\section*{Line ratios of the magnesium b triplet and the Burger--Dorgelo--Ornstein rule}

\subsection*{Problem}

A spectrometer views a plasma that sputters a magnesium oxide target. It records the Mg b triplet, the three electric-dipole lines from the upper term $3s4s\,{}^3S$ to the lower term $3s3p\,{}^3P$. A \emph{term} ${}^{2S+1}L$ is the set of states of one configuration with total orbital angular momentum $L$ and total spin $S$. It splits into \emph{levels} of total angular momentum $J$, each with $2J+1$ \emph{sublevels} of projection $M$. The lines between two terms form a \emph{multiplet}. Here the upper term has one level, ${}^3S_1$, and the lower term has three, ${}^3P_0$, ${}^3P_1$ and ${}^3P_2$.

Treat the atom as a model with the following premises.

\begin{enumerate}
\item Pure $LS$ coupling holds. Two valence electrons move outside closed shells, in one set of orthonormal central-field orbitals that is the same for both terms and for all $J$.
\item The fine structure within a term is given by $H_{\mathrm{fs}}=\zeta\,\mathbf{L}\cdot\mathbf{S}$, with angular momenta in units of $\hbar$.
\item The upper level decays radiatively by spontaneous electric-dipole emission to $3s3p\,{}^3P$, and it has no other radiative channel.
\item The three upper sublevels are equally populated, so the emission is isotropic.
\end{enumerate}

Three parameters are assumed, and the numbers that rest on them belong to the model. The vacuum wavelength of the multiplet without fine structure is $\lambda_c=520$~nm. The fine-structure parameter of the lower term is $\zeta/hc=20$~cm$^{-1}$. The radial integral is
\begin{equation}
\mathcal{R}=\int_0^\infty u_{3p}(r)\,r\,u_{4s}(r)\,dr=2.5\,a_0 ,
\label{eq:radial}
\end{equation}
where $u_{nl}$ is $r$ times the real, normalised radial function and $a_0$ is the Bohr radius. The density of atoms in the upper level is given as $n_u=1000$~mm$^{-3}$.

\begin{enumerate}
\item[(a)] Derive the strength of a line in any $LS$ multiplet, and the sum of the strengths of all lines that share a level.
\item[(b)] Find the three line strengths of the triplet.
\item[(c)] Find the wavelengths, the emission rates, the radiative lifetime and the power emitted per unit volume in each line. Give the intensity ratios when no light is reabsorbed.
\item[(d)] In a second discharge the calibrated spectrometer reads a ratio of 4.0 between the lines that end on $J=2$ and $J=0$. Interpret the reading as reabsorption in a uniform slab, and predict the ratio for the middle line.
\item[(e)] Use the sum rules to find the strength ratios in ${}^2S$--${}^2P$ and ${}^2P$--${}^2D$ multiplets, and compare the lifetimes of the levels of one upper term.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Conventions}

Unprimed quantum numbers belong to the lower term and primed ones to the upper term. We write $[x]=2x+1$ and use SI units and Condon--Shortley phases. With $e$ the positive elementary charge, the dipole operator is $\mathbf{D}=-e\sum_i\mathbf{r}_i$. Its spherical components $D_q$ are $D_0=D_z$ and $D_{\pm1}=\mp(D_x\pm iD_y)/\sqrt2$.

These components form a tensor operator of rank 1, so the Wigner--Eckart theorem applies. We take it in the form
\begin{equation}
\langle JM|D_q|J'M'\rangle=(-1)^{J-M}
\begin{pmatrix}J&1&J'\\-M&q&M'\end{pmatrix}
\langle J\|D\|J'\rangle .
\label{eq:we}
\end{equation}
The phase and the $3j$ symbol in parentheses carry the whole dependence on $M$, $q$ and $M'$. The $3j$ symbol vanishes unless $M=q+M'$ and unless $J$, $1$ and $J'$ satisfy the triangle condition $|J-J'|\le1\le J+J'$. The reduced matrix element $\langle J\|D\|J'\rangle$ is one number for the whole line.

When the triangle condition holds, the $3j$ symbols are normalised so that
\begin{equation}
\sum_{m_2,m_3}\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}^2=\frac{1}{[j_1]}
\label{eq:norm}
\end{equation}
for each $m_1$, and likewise with either of the other columns held fixed. The sum over all three projections is therefore 1.

The \emph{line strength} is defined as the squared dipole element summed over all sublevels and components. By \eqref{eq:we} and \eqref{eq:norm},
\begin{equation}
\mathcal{S}(J,J')=\sum_{M,q,M'}|\langle JM|D_q|J'M'\rangle|^2=|\langle J\|D\|J'\rangle|^2 .
\label{eq:strength}
\end{equation}
Its unit is that of a squared dipole moment, C$^2$\,m$^2$. If $M$ is held fixed, the sum over $q$ and $M'$ gives $\mathcal{S}/[J]$. If $M'$ is held fixed, the sum over $q$ and $M$ gives $\mathcal{S}/[J']$.

\subsubsection*{(a) Line strengths and sum rules}

The dipole operator acts on positions and leaves the spin unchanged. Its matrix elements are therefore simplest in the uncoupled basis $|LM_L\rangle|SM_S\rangle$, where they vanish unless $S'=S$ and $M_S'=M_S$. The Wigner--Eckart theorem, applied to the orbital factor, gives
\begin{equation}
\langle LM_L|D_q|L'M_L'\rangle=(-1)^{L-M_L}
\begin{pmatrix}L&1&L'\\-M_L&q&M_L'\end{pmatrix}d ,
\qquad d\equiv\langle L\|D\|L'\rangle .
\label{eq:orb}
\end{equation}
By premise 1, the same $d$ serves every line of the multiplet. The sublevels of a level $J$ are the coupled states
\begin{equation}
|LSJM\rangle=\sum_{M_L,M_S}(-1)^{L-S+M}\sqrt{[J]}
\begin{pmatrix}L&S&J\\M_L&M_S&-M\end{pmatrix}
|LM_L\rangle|SM_S\rangle .
\label{eq:coupled}
\end{equation}

To isolate the reduced element of a line, multiply \eqref{eq:we} by its own phase and $3j$ symbol and sum over $M$, $q$ and $M'$. The right side becomes $\langle J\|D\|J'\rangle$. On the left, expand both states with \eqref{eq:coupled} and insert \eqref{eq:orb}. The result is
\begin{equation}
\langle J\|D\|J'\rangle=\sqrt{[J][J']}\;X\,d ,
\end{equation}
where $X$ is a sum over all projections,
\begin{equation}
\begin{split}
X=\sum(-1)^{\varphi}
&\begin{pmatrix}J&1&J'\\-M&q&M'\end{pmatrix}
\begin{pmatrix}L&S&J\\M_L&M_S&-M\end{pmatrix}\\
\times&\begin{pmatrix}L'&S&J'\\M_L'&M_S&-M'\end{pmatrix}
\begin{pmatrix}L&1&L'\\-M_L&q&M_L'\end{pmatrix}.
\end{split}
\end{equation}
The four phases add up to $\varphi=J+L'-2S+M'-M_L$ once the even integer $2L$ is dropped. This contraction of four $3j$ symbols is, up to a sign, the definition of the $6j$ symbol of Racah algebra:
\begin{equation}
X=(-1)^{L+S+J'+1}\begin{Bmatrix}L&J&S\\J'&L'&1\end{Bmatrix}.
\end{equation}
Squaring removes the sign, and \eqref{eq:strength} becomes
\begin{equation}
\boxed{\;\mathcal{S}(J,J')=[J][J']
\begin{Bmatrix}L&J&S\\J'&L'&1\end{Bmatrix}^2|d|^2\;}
\label{eq:main}
\end{equation}
The radial functions enter through $d$ alone. They cancel from the ratio of any two strengths in a multiplet, which is thus fixed by the angular momentum quantum numbers.

The sum rules follow from evaluating one operator in both bases. Let $\Pi$ and $\Pi'$ be the projectors onto all states of the lower and the upper term, and define
\begin{equation}
Q=\sum_q\Pi\,D_q\,\Pi'\,D_q^\dagger\,\Pi .
\end{equation}
In the uncoupled basis $Q$ is diagonal in $M_S$, because $D_q$ does not act on spin. It is diagonal in $M_L$, because both dipole factors require $M_L=q+M_L'$. By \eqref{eq:orb} and \eqref{eq:norm}, every diagonal element equals $|d|^2/[L]$. Hence $Q=(|d|^2/[L])\,\Pi$, and its expectation value is the same in every state of the lower term.

Now take that expectation value in the coupled state $|LSJM\rangle$, and write $\Pi'$ as a sum over the coupled states $|L'SJ'M'\rangle$. Each upper level contributes $\mathcal{S}(J,J')/[J]$. Equating the two evaluations gives the first rule below, and exchanging the roles of the two terms gives the second:
\begin{equation}
\sum_{J'}\mathcal{S}(J,J')=\frac{[J]}{[L]}\,|d|^2 ,
\qquad
\sum_{J}\mathcal{S}(J,J')=\frac{[J']}{[L']}\,|d|^2 .
\label{eq:sum}
\end{equation}
This is the Burger--Dorgelo--Ornstein rule: the summed strength of all lines of a multiplet that share a level is proportional to the statistical weight of that level. A term has $\sum_J[J]=[L][S]$ states, so the strength of the whole multiplet is $[S]\,|d|^2$.

\subsubsection*{(b) Strengths of the triplet}

For the triplet, $L=1$, $L'=0$, $S=1$ and $J'=1$. Each lower level is reached by a single line, so the first sum in \eqref{eq:sum} has a single term:
\begin{equation}
\mathcal{S}(J,1)=\frac{[J]}{3}\,|d|^2 ,
\qquad
\mathcal{S}(2,1):\mathcal{S}(1,1):\mathcal{S}(0,1)=5:3:1 .
\label{eq:531}
\end{equation}
Equation \eqref{eq:main} gives the same result, since its $6j$ symbol equals $(-1)^J/3$ for these quantum numbers.

The absolute strengths require $d$. A spin triplet of two electrons is symmetric in spin, so its spatial function is antisymmetric:
\begin{equation}
\Psi_a=\frac{1}{\sqrt2}\left[\phi_{3s}(1)\,\phi_a(2)-\phi_a(1)\,\phi_{3s}(2)\right],
\qquad a=3p\ \text{or}\ 4s .
\end{equation}
In the matrix element of $-e(z_1+z_2)$ between $\Psi_{3p}$ and $\Psi_{4s}$, each product contains the overlap of the orbitals of the electron that is not acted on. By orthonormality, this overlap vanishes unless that electron is in $3s$ on both sides. The two surviving products are equal and cancel the normalisation factor $1/2$. For $M_L=0$ this leaves
\begin{equation}
\langle 1\,0|D_0|0\,0\rangle=-e\mathcal{R}\int Y_{10}^*\cos\theta\;Y_{00}\,d\Omega=-\frac{e\mathcal{R}}{\sqrt3},
\end{equation}
with $\mathcal{R}$ from \eqref{eq:radial} and $Y_{lm}$ the spherical harmonics. According to \eqref{eq:orb} the same element is $d/\sqrt3$, because the phase is $-1$ and the $3j$ symbol is $-1/\sqrt3$. Therefore
\begin{equation}
d=-e\mathcal{R},\qquad |d|^2=6.25\,e^2a_0^2 .
\end{equation}
The strengths for $J=2$, $1$ and $0$ are $10.4$, $6.25$ and $2.08$ in units of $e^2a_0^2$. Their sum is $3|d|^2=18.75\,e^2a_0^2$.

\subsubsection*{(c) Wavelengths, rates, lifetime and power}

\paragraph{Wavelengths.} From $\mathbf{J}=\mathbf{L}+\mathbf{S}$, the eigenvalue of $\mathbf{L}\cdot\mathbf{S}$ in a level is
\begin{equation}
x_J=\tfrac12\left[J(J+1)-L(L+1)-S(S+1)\right].
\end{equation}
It is zero in the upper level. In the lower term $x_0=-2$, $x_1=-1$ and $x_2=1$. Raising a lower level by $\zeta x_J$ reduces the photon energy by the same amount, so with $\omega_c=2\pi c/\lambda_c$,
\begin{equation}
\omega_J=\omega_c(1-x_J\epsilon),\qquad
\lambda_J=\frac{\lambda_c}{1-x_J\epsilon},\qquad
\epsilon=\frac{\zeta}{\hbar\omega_c}.
\label{eq:omega}
\end{equation}
The data give $\hbar\omega_c=2.384$~eV and
\begin{equation}
\epsilon=\frac{\zeta}{hc}\,\lambda_c=(20\ \mathrm{cm^{-1}})(520\ \mathrm{nm})=0.00104.
\end{equation}

\paragraph{Rates.} In free space and in the electric-dipole approximation, the spontaneous emission rate from one sublevel to another is $\omega^3\sum_q|\langle JM|D_q|J'M'\rangle|^2/(3\pi\varepsilon_0\hbar c^3)$. Summing over the final sublevels $M$ turns the squared elements into $\mathcal{S}/[J']$. Every upper sublevel thus emits into the line at the rate
\begin{equation}
A(J'\to J)=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}\,\frac{\mathcal{S}(J,J')}{[J']} .
\label{eq:A}
\end{equation}
Insert \eqref{eq:531}, \eqref{eq:omega} and $[J']=3$, and label each line of the triplet by its lower level:
\begin{equation}
A_J=\Gamma_c\,\frac{[J]}{9}\,(1-x_J\epsilon)^3 ,
\qquad
\Gamma_c=\frac{\omega_c^3e^2\mathcal{R}^2}{3\pi\varepsilon_0\hbar c^3}
=\frac{32\pi^3\alpha\,c\,\mathcal{R}^2}{3\lambda_c^3}.
\label{eq:AJ}
\end{equation}
The last form uses the fine-structure constant $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$. It is a velocity divided by a length, as a rate must be:
\begin{equation}
\Gamma_c=\frac{32\pi^3}{3\times137.04}\,
\frac{(299.8\ \mathrm{nm/fs})\,(0.1323\ \mathrm{nm})^2}{(520\ \mathrm{nm})^3}
=0.0901\ \mathrm{ns^{-1}} .
\end{equation}

\paragraph{Lifetime.} By premise 3, the inverse radiative lifetime is the sum of the three rates. With the weights $[J]/9$, the averages of $x_J$, $x_J^2$ and $x_J^3$ are $0$, $4/3$ and $-2/3$. Expanding the cube in \eqref{eq:AJ} therefore gives
\begin{equation}
\frac1\tau=\sum_JA_J=\Gamma_c\left(1+4\epsilon^2+\tfrac23\epsilon^3\right),
\qquad \tau=11.1\ \mathrm{ns}.
\end{equation}
The term linear in $\epsilon$ drops out because the fine structure leaves the weighted mean energy of the lower term unchanged. The remaining terms raise the total rate by the fraction $4.3 \times 10^{-6}$.

\paragraph{Power.} Each decay releases the energy $\hbar\omega_J$, so the power emitted per unit volume is
\begin{equation}
P_J=n_u\,\hbar\omega_J\,A_J=n_u\,\hbar\omega_c\,\Gamma_c\,\frac{[J]}{9}\,(1-x_J\epsilon)^4 .
\label{eq:P}
\end{equation}
For the line that ends on $J=2$,
\begin{equation}
P_2=(1000\ \mathrm{mm^{-3}})(2.382\ \mathrm{eV})(0.0499\ \mathrm{ns^{-1}})
=19.0\ \mathrm{W\,m^{-3}} .
\end{equation}
The table collects the results for the model. The branching fraction $A_J\tau$ is the share of the emitted photons that falls in each line.

\begin{center}
\begin{tabular}{ccccc}
\hline
Lower level & $\lambda_J$ (nm) & $A_J$ (ns$^{-1}$) & $A_J\tau$ & $P_J$ (W\,m$^{-3}$)\\
\hline
${}^3P_2$ & $520.54$ & $0.0499$ & $0.554$ & $19.0$\\
${}^3P_1$ & $519.46$ & $0.0301$ & $0.334$ & $11.5$\\
${}^3P_0$ & $518.92$ & $0.0101$ & $0.112$ & $3.85$\\
\hline
\end{tabular}
\end{center}

\paragraph{Intensity ratios.} The emission is isotropic, so without reabsorption the spectrometer collects the same fraction of each $P_J$. The intensity ratios are then
\begin{equation}
\frac{P_2}{P_0}=5\left(\frac{1-\epsilon}{1+2\epsilon}\right)^4=4.938,
\qquad
\frac{P_1}{P_0}=3\left(\frac{1+\epsilon}{1+2\epsilon}\right)^4=2.988.
\label{eq:thin}
\end{equation}
To first order in $\epsilon$ they are $5(1-12\epsilon)$ and $3(1-4\epsilon)$. A detector calibrated in photon numbers measures ratios of the $A_J$, in which the fourth power is replaced by the third. It reads $4.953:2.991:1$.

Both $n_u$ and $\mathcal{R}$ have cancelled from \eqref{eq:thin}. All three lines start from the same level, so a change in plasma conditions that alters $n_u$ scales them together and leaves their ratios unchanged.

\subsubsection*{(d) Reabsorption in the second discharge}

The frequency factor in \eqref{eq:thin} lowers the ratio of the outer lines from 5 by $1.2$\,\%. The reading of 4.0 lies $20$\,\% below 5, so this factor does not account for it, and by the last result no value of $n_u$ does either.

For the slab we add the following premises. It has thickness $\ell$ and uniform densities, and no light enters from behind. All nine lower sublevels are equally populated, so the density $n_J$ of level $J$ is proportional to $[J]$. The lines do not overlap, and each has a rectangular profile of the same angular-frequency width $\Delta\omega$. Stimulated emission is left out. In the emission and absorption coefficients we set $\epsilon=0$, so that $A_J=\Gamma_c[J]/9$.

Inside a line, the spectral radiance $I_\omega$ obeys the equation of radiative transfer along the line of sight $z$:
\begin{equation}
\frac{dI_\omega}{dz}=\eta_J-\kappa_JI_\omega .
\end{equation}
The emission coefficient $\eta_J$ is the emitted power per unit volume, solid angle and angular frequency. The absorption coefficient $\kappa_J$ follows from the Einstein relations:
\begin{equation}
\eta_J=\frac{n_u\hbar\omega_cA_J}{4\pi\,\Delta\omega},
\qquad
\kappa_J=\frac{\lambda_c^2}{4}\,\frac{[J']}{[J]}\,\frac{n_JA_J}{\Delta\omega}.
\end{equation}
Since $n_J/[J]$ is the same for the three levels, both coefficients are proportional to $A_J$ and hence to $[J]$. Their quotient is common to the three lines, and the dimensionless optical depths $t_J=\kappa_J\ell$ obey $t_J=[J]\,t_0$. The ratio $5:3:1$ thus governs absorption as well as emission.

Integrating from $I_\omega=0$ at $z=0$ to $z=\ell$, and then over the profile, gives the radiance of a line:
\begin{equation}
I_J=\Delta\omega\,\frac{\eta_J}{\kappa_J}\left[1-\exp(-t_J)\right].
\end{equation}
With $y=\exp(-t_0)$, the ratios are finite geometric sums:
\begin{equation}
\frac{I_2}{I_0}=\frac{1-y^5}{1-y}=1+y+y^2+y^3+y^4,
\qquad
\frac{I_1}{I_0}=\frac{1-y^3}{1-y}=1+y+y^2 .
\label{eq:slab}
\end{equation}
They tend to $5:3:1$ for a transparent slab ($y\to1$) and to $1:1:1$ for an opaque one ($y\to0$). The first polynomial increases monotonically between these limits, so a reading between 1 and 5 determines a unique $y$.

Both ratios fall from their transparent values, 5 and 3, towards 1 as the slab becomes opaque, and $I_2/I_0$ falls first because the line that ends on $J=2$ has the largest optical depth. The curves are \eqref{eq:slab}, with $\epsilon=0$, plotted against the optical depth $t_0=-\ln y$ of the weakest line. The reading of 4.0 meets the upper curve at a single $t_0$, where the lower curve gives the ratio for the middle line.

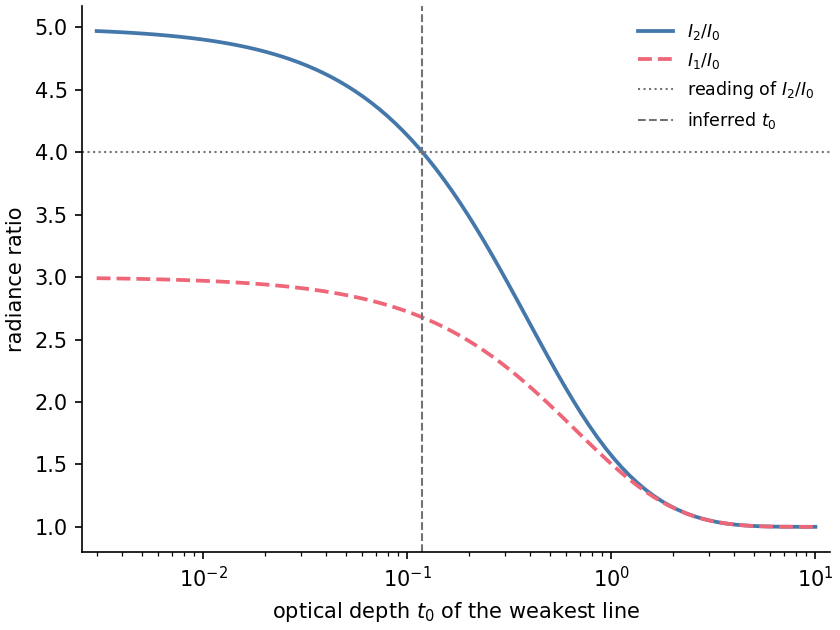

Solving $I_2/I_0=4.0$ gives $y=0.888$. The optical depths are $t_0=0.119$, $t_1=0.356$ and $t_2=0.593$, and the prediction for the middle line is
\begin{equation}
\frac{I_1}{I_0}=2.68.
\end{equation}

Without absorption the radiance would be $\Delta\omega\,\eta_J\ell$. The fraction of it that leaves the slab is $[1-\exp(-t_J)]/t_J$, which equals $0.754$ for $J=2$ and $0.943$ for $J=0$. A value of $n_u$ inferred with no allowance for reabsorption would be too low by $25$\,\% from the strongest line and by $5.7$\,\% from the weakest.

\subsubsection*{(e) Other multiplets and equal lifetimes}

For a lower term ${}^2S$ and an upper term ${}^2P$, each upper level emits a single line, to $J=1/2$. The second rule in \eqref{eq:sum} gives $\mathcal{S}(\tfrac12,J')=[J']\,|d|^2/3$. The lines from $J'=3/2$ and $J'=1/2$ therefore have strengths in the ratio $2:1$.

For a lower term ${}^2P$ and an upper term ${}^2D$, the triangle condition excludes the line between $J=1/2$ and $J'=5/2$, and three lines remain. The levels $J'=5/2$ and $J=1/2$ each take part in a single line, so \eqref{eq:sum} fixes those two strengths directly. The third follows by subtraction from the total $\tfrac43|d|^2$ of the level $J=3/2$:
\begin{equation}
\mathcal{S}(\tfrac32,\tfrac52)=\tfrac65|d|^2,\qquad
\mathcal{S}(\tfrac12,\tfrac32)=\tfrac23|d|^2,\qquad
\mathcal{S}(\tfrac32,\tfrac32)=\tfrac{2}{15}|d|^2 .
\end{equation}
The ratios are $9:5:1$. The last two strengths add up to $\tfrac45|d|^2$, as the rule for $J'=3/2$ requires.

When the upper term has several levels, the passage from strengths to intensities involves their populations. If each upper sublevel has the same density $n_*$, level $J'$ has the density $[J']\,n_*$. Its weight cancels the denominator $[J']$ in \eqref{eq:A}, and the emitted power is proportional to $n_*\omega^4\mathcal{S}(J,J')$. The strength ratios and the sum rules then hold for the intensities, provided that no light is reabsorbed and all lines are assigned the common frequency $\omega_c$.

With that common frequency, summing \eqref{eq:A} over the lower levels and using the second rule in \eqref{eq:sum} gives
\begin{equation}
\sum_JA(J'\to J)=\frac{\omega_c^3}{3\pi\varepsilon_0\hbar c^3}\,\frac{|d|^2}{[L']} .
\end{equation}
For the magnesium triplet, $[L']=1$ and this is the rate $\Gamma_c$ of \eqref{eq:AJ}. In general the right side does not contain $J'$, and each further lower term adds a rate of the same form. In pure $LS$ coupling, with the fine structure left out of the frequencies, all levels of an upper term therefore have the same electric-dipole lifetime.